LARGEST INVOLATILE SOLUTE CONTENT FOR RESIDUE-FREE ALLOY ETCHING

1. Statement

An alloy A(1−x)B(x), with 0 < x < 1, is etched by a halogen X₂. Each metal leaves as a halide vapour whose molecules carry one metal atom. Removal is steady and congruent, both halides have the same transport coefficient, and the gas far from the surface contains neither halide. Then the pure condensed halide of B has no thermodynamic tendency to form if and only if

x/(1−x) ≤ p_sat/p_A. (1)

Here p_A is the partial pressure of the A halide at the surface, and p_sat is the saturation pressure of the B halide at the surface temperature. The largest admissible solute fraction is

x_max = p_sat/(p_sat + p_A). (2)

"Residue-free" means free of the pure condensed B halide. Other condensed phases are outside the statement.

2. Conventions and premises

The fraction x counts B atoms per metal atom. The coordinate z is attached to the receding surface and points into the gas, with z = 0 at the surface. Fluxes J_A and J_B count molecules per area and time and are positive away from the solid. N is the number of metal atoms per volume of alloy, v is the recession speed, and c_i is the number density of halide i in the gas.

(a) Steady removal. The surface region of the solid has reached constant composition and thickness, and no metal accumulates there.

(b) Molecular form. A leaves as one vapour species and B as another, each with one metal atom per molecule. The two halides do not react in the gas.

(c) Transport. The halides cross a gas layer of thickness δ and uniform temperature T. They share a diffusion coefficient D and a uniform drift velocity u, which may have either sign. At z = δ both densities are zero.

(d) Ideal vapour. The partial pressures obey p_i = c_i k_B T.

(e) Saturation. p_sat is the partial pressure at which B halide vapour is in equilibrium with its flat, pure condensed phase at the temperature and total pressure of the process. Vapour and condensed phase have the same chemical formula.

(f) The A halide does not condense.

3. Proof

Step 1: metal balance. In the frame of the surface, the alloy delivers (1−x)Nv atoms of A and xNv atoms of B per area and time. By premise (a) no metal accumulates, and by premise (b) each departing molecule removes one metal atom. Hence

J_A = (1−x)Nv, J_B = xNv, (3)

and division gives J_B/J_A = x/(1−x). This equality is the condition of congruent removal.

Step 2: transport through the gas. The flux of either halide is the sum of drift and diffusion,

J_i = u c_i − D dc_i/dz. (4)

In the steady state, without gas reactions, J_i is independent of z. Multiplying (4) by −exp(−uz/D)/D turns the terms in c_i into a total derivative:

d/dz [c_i exp(−uz/D)] = −(J_i/D) exp(−uz/D).

Integrating from 0 to δ and using c_i(δ) = 0 gives

c_i(0) = (J_i/D) ∫₀^δ exp(−uz/D) dz = (J_i/u)[1 − exp(−uδ/D)].

With p_i now denoting the surface partial pressure, this becomes

J_i = κ p_i/(k_B T), κ = u/[1 − exp(−uδ/D)]. (5)

The coefficient κ is positive for either sign of u, because numerator and denominator change sign together. For u → 0 it tends to D/δ. It contains no quantity that differs between the two halides, so it is the same for both.

Step 3: surface pressures. Inserting (5) into the flux ratio from Step 1 cancels κ and k_B T:

p_B/p_A = x/(1−x), so p_B = p_A x/(1−x). (6)

This is the surface pressure that the B halide must have for all of B to leave as vapour.

Step 4: condensation criterion. The chemical potential of the ideal vapour per molecule is μ_g(p_B) = μ° + k_B T ln(p_B/p°), where p° is the standard pressure. By the definition of p_sat, the condensed phase has μ_s = μ_g(p_sat). The free energy change on condensing one molecule is therefore

μ_s − μ_g(p_B) = k_B T ln(p_sat/p_B). (7)

It is negative, so that condensation is favoured, exactly when p_B > p_sat. For p_B ≤ p_sat it is zero or positive, and there is no tendency to condense.

Step 5: the limit. Putting (6) into p_B ≤ p_sat gives (1). The function x/(1−x) has the derivative 1/(1−x)², which is positive, so (1) holds for all x up to the value at which it becomes an equality. Solving x p_A = (1−x) p_sat for x gives (2).

Step 6: the gas layer. Integrating the same total derivative from z to δ gives c_i(z) = (J_i/u)[1 − exp(u(z−δ)/D)]. Its slope is −(J_i/D) exp(u(z−δ)/D), which is negative for either sign of u. The B halide pressure is thus highest at the surface. Since the layer is isothermal, a surface that satisfies (1) ensures that no point of the layer is supersaturated. This completes the proof.

4. Consequences

Limit on the recession speed

Adding the two fluxes in (3) and using (5) gives

p_A + p_B = N v k_B T/κ. (8)

By (6), the B halide supplies the fraction x of this sum, so p_B = x N v k_B T/κ. The condition p_B ≤ p_sat then becomes

v ≤ v_max = κ p_sat/(x N k_B T). (9)

For a given alloy, temperature and κ, this is the highest recession speed without a tendency to leave condensed B halide.

The choice of fixed quantity matters when compositions are compared. At fixed p_A the limit is (2). At a fixed sum P = p_A + p_B the limit is x ≤ p_sat/P, and if p_sat ≥ P every composition is admissible. The two forms agree at the limit, where P = p_A + p_sat.

Fraction of B retained above the limit

Let x exceed x_max. Suppose that condensed B halide has formed and stays in equilibrium with its vapour, so that p_B = p_sat. Suppose further that the deposit is thin and porous enough to leave p_A and κ unchanged, and that all of A still leaves. The front then delivers B at the rate J_A x/(1−x) = κ p_A x/[(1−x) k_B T], while the vapour carries away κ p_sat/(k_B T). The retained fraction of B is

φ = 1 − p_sat(1−x)/(p_A x). (10)

It vanishes at x = x_max and is positive above it. The recession speed follows from the flux of A alone, v = κ p_A/[(1−x)N k_B T]. Dividing (9) by this speed gives

v_max/v = 1 − φ. (11)

The fraction of B that escapes is therefore also the factor by which the recession speed must be reduced to reach the limit at the same T and κ.

Temperature dependence

Let ΔH be the molar enthalpy of vaporisation or sublimation of the B halide. Equilibrium gives RT ln(p_sat/p°) = −ΔG°, where ΔG° is the standard molar free energy change with the condensed phase at the total process pressure. At constant total pressure the Gibbs–Helmholtz relation d(ΔG°/T)/dT = −ΔH/T² yields

d ln p_sat/dT = ΔH/(RT²). (12)

For constant ΔH, integration from a reference point (T₀, p₀) gives

p_sat(T) = p₀ exp[−(ΔH/R)(1/T − 1/T₀)]. (13)

Differentiating (2) at fixed p_A and using (12) gives

dx_max/dT = x_max(1−x_max) ΔH/(RT²). (14)

For ΔH > 0 the admissible solute content rises with temperature. Setting p_sat(T) equal to the required pressure (6) gives the lowest admissible temperature for a given alloy:

1/T_min = 1/T₀ − (R/ΔH) ln[x p_A/((1−x)p₀)], (15)

provided that the right-hand side is positive.

Unequal coefficients and several metal atoms per molecule

Let the molecules of the A and B halides carry ν_A and ν_B metal atoms, and let their transport coefficients be κ_A and κ_B. The metal balance then reads

ν_B κ_B p_B/(ν_A κ_A p_A) = x/(1−x).

With p_B ≤ p_sat this gives

x/(1−x) ≤ ν_B κ_B p_sat/(ν_A κ_A p_A). (16)

Equal coefficients and one metal atom per molecule restore (1). A B halide that is transported more slowly than the A halide lowers the limit, since its surface pressure must then be higher to carry the same flux.

Condensed halide with a different halogen content

Let the vapour be BXₙ and the condensed phase BXₘ. The equilibrium is

BXₘ(condensed) + ((n−m)/2) X₂ = BXₙ(gas).

Let K be its equilibrium constant at the process temperature and total pressure, and let p_X be the partial pressure of X₂ at the surface. For ideal gases, the equilibrium pressure of BXₙ is

p_eq = p° K (p_X/p°)^((n−m)/2). (17)

Forming the condensed phase from one BXₙ molecule changes the free energy by k_B T ln(p_eq/p_B). This has the form of (7), so for condensation at the surface p_eq takes the place of p_sat in (1) and (2). For n > m, a higher halogen pressure at the surface raises the limit at fixed p_A and T.

5. Numerical illustration: chromium in titanium etched in chlorine

The model film has titanium as host A and chromium as solute B. Both are assumed to leave as chlorides with one metal atom per molecule and equal transport coefficients, and premises (a) to (f) are assumed to hold. The results below belong to this model.

Given conditions:
Chromium fraction: x = 0.03
Surface temperature: T = 620 K
Titanium chloride pressure at the surface: p_A = 20 Pa

Assumed parameters:
Saturation pressure of the chromium chloride at T₀ = 600 K: p₀ = 0.1 Pa
Its sublimation enthalpy, taken as constant: ΔH = 200 kJ/mol
Transport coefficient: κ = 0.2 m/s
Metal atoms per volume of film: N = 5 × 10²² cm⁻³

Saturation pressure. Equation (13) gives p_sat = 0.364 Pa at the process temperature.

Largest solute fraction. The ratio p_sat/p_A is 0.0182, and (2) gives

x_max = 0.0179.

The film contains more chromium than this, so condensation of its chloride is favoured.

Check through the pressures. By (6), complete removal of chromium as vapour would require p_B = 0.619 Pa. This is 1.70 times the saturation pressure, which confirms the violation of (1).

Retained chromium. If the condensed chloride forms under the conditions stated for equation (10), that equation gives φ = 0.411. This fraction of the chromium reached by the front stays behind as chloride.

Correction by temperature. At unchanged p_A, equation (15) gives T_min = 628.6 K. The surface must be heated by at least 8.6 K.

The film's chromium fraction, x = 0.03, is compared in the figure with the largest admissible fraction x_max from (2) as the surface temperature varies, with p_A held at 20 Pa and the assumed p₀, T₀ and ΔH unchanged. The limit rises with temperature; it lies below the film's fraction at the process temperature of 620 K and reaches it at T_min.

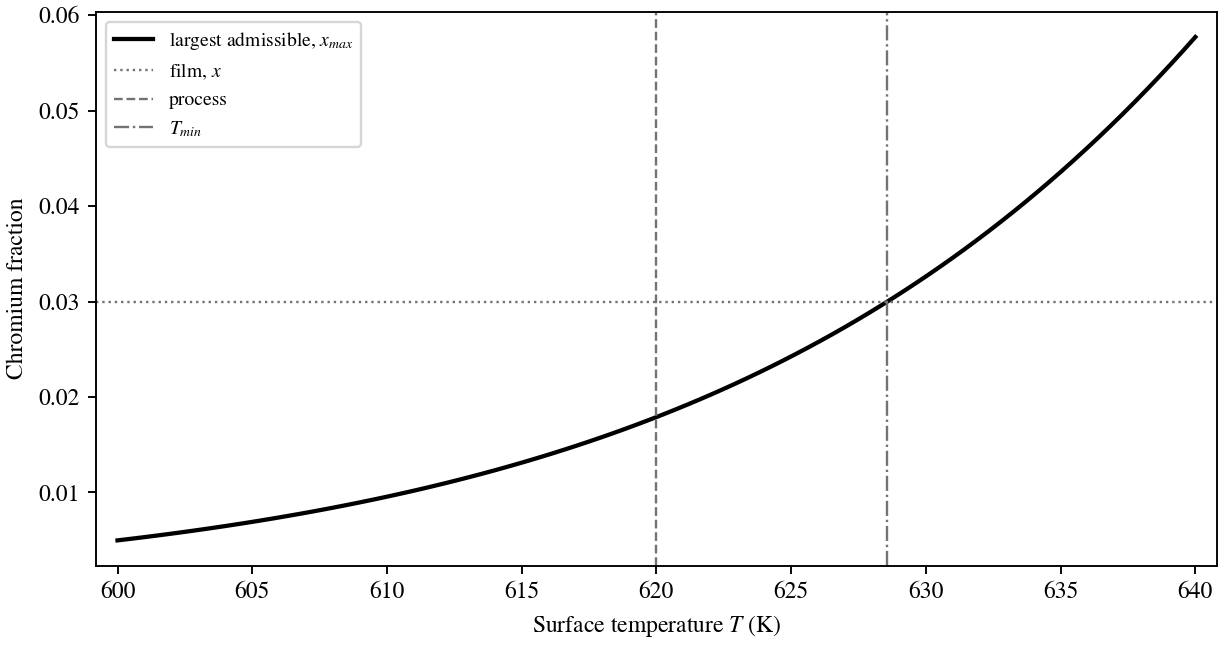

Correction by speed. The given p_A corresponds to a recession speed of 9.63 nm/s. At unchanged T and κ, equation (9) permits at most v_max = 5.68 nm/s. The titanium chloride pressure at the surface is then p_sat(1−x)/x = 11.8 Pa, and inserting this pressure into (2) returns the film's chromium fraction, x_max = 0.0300.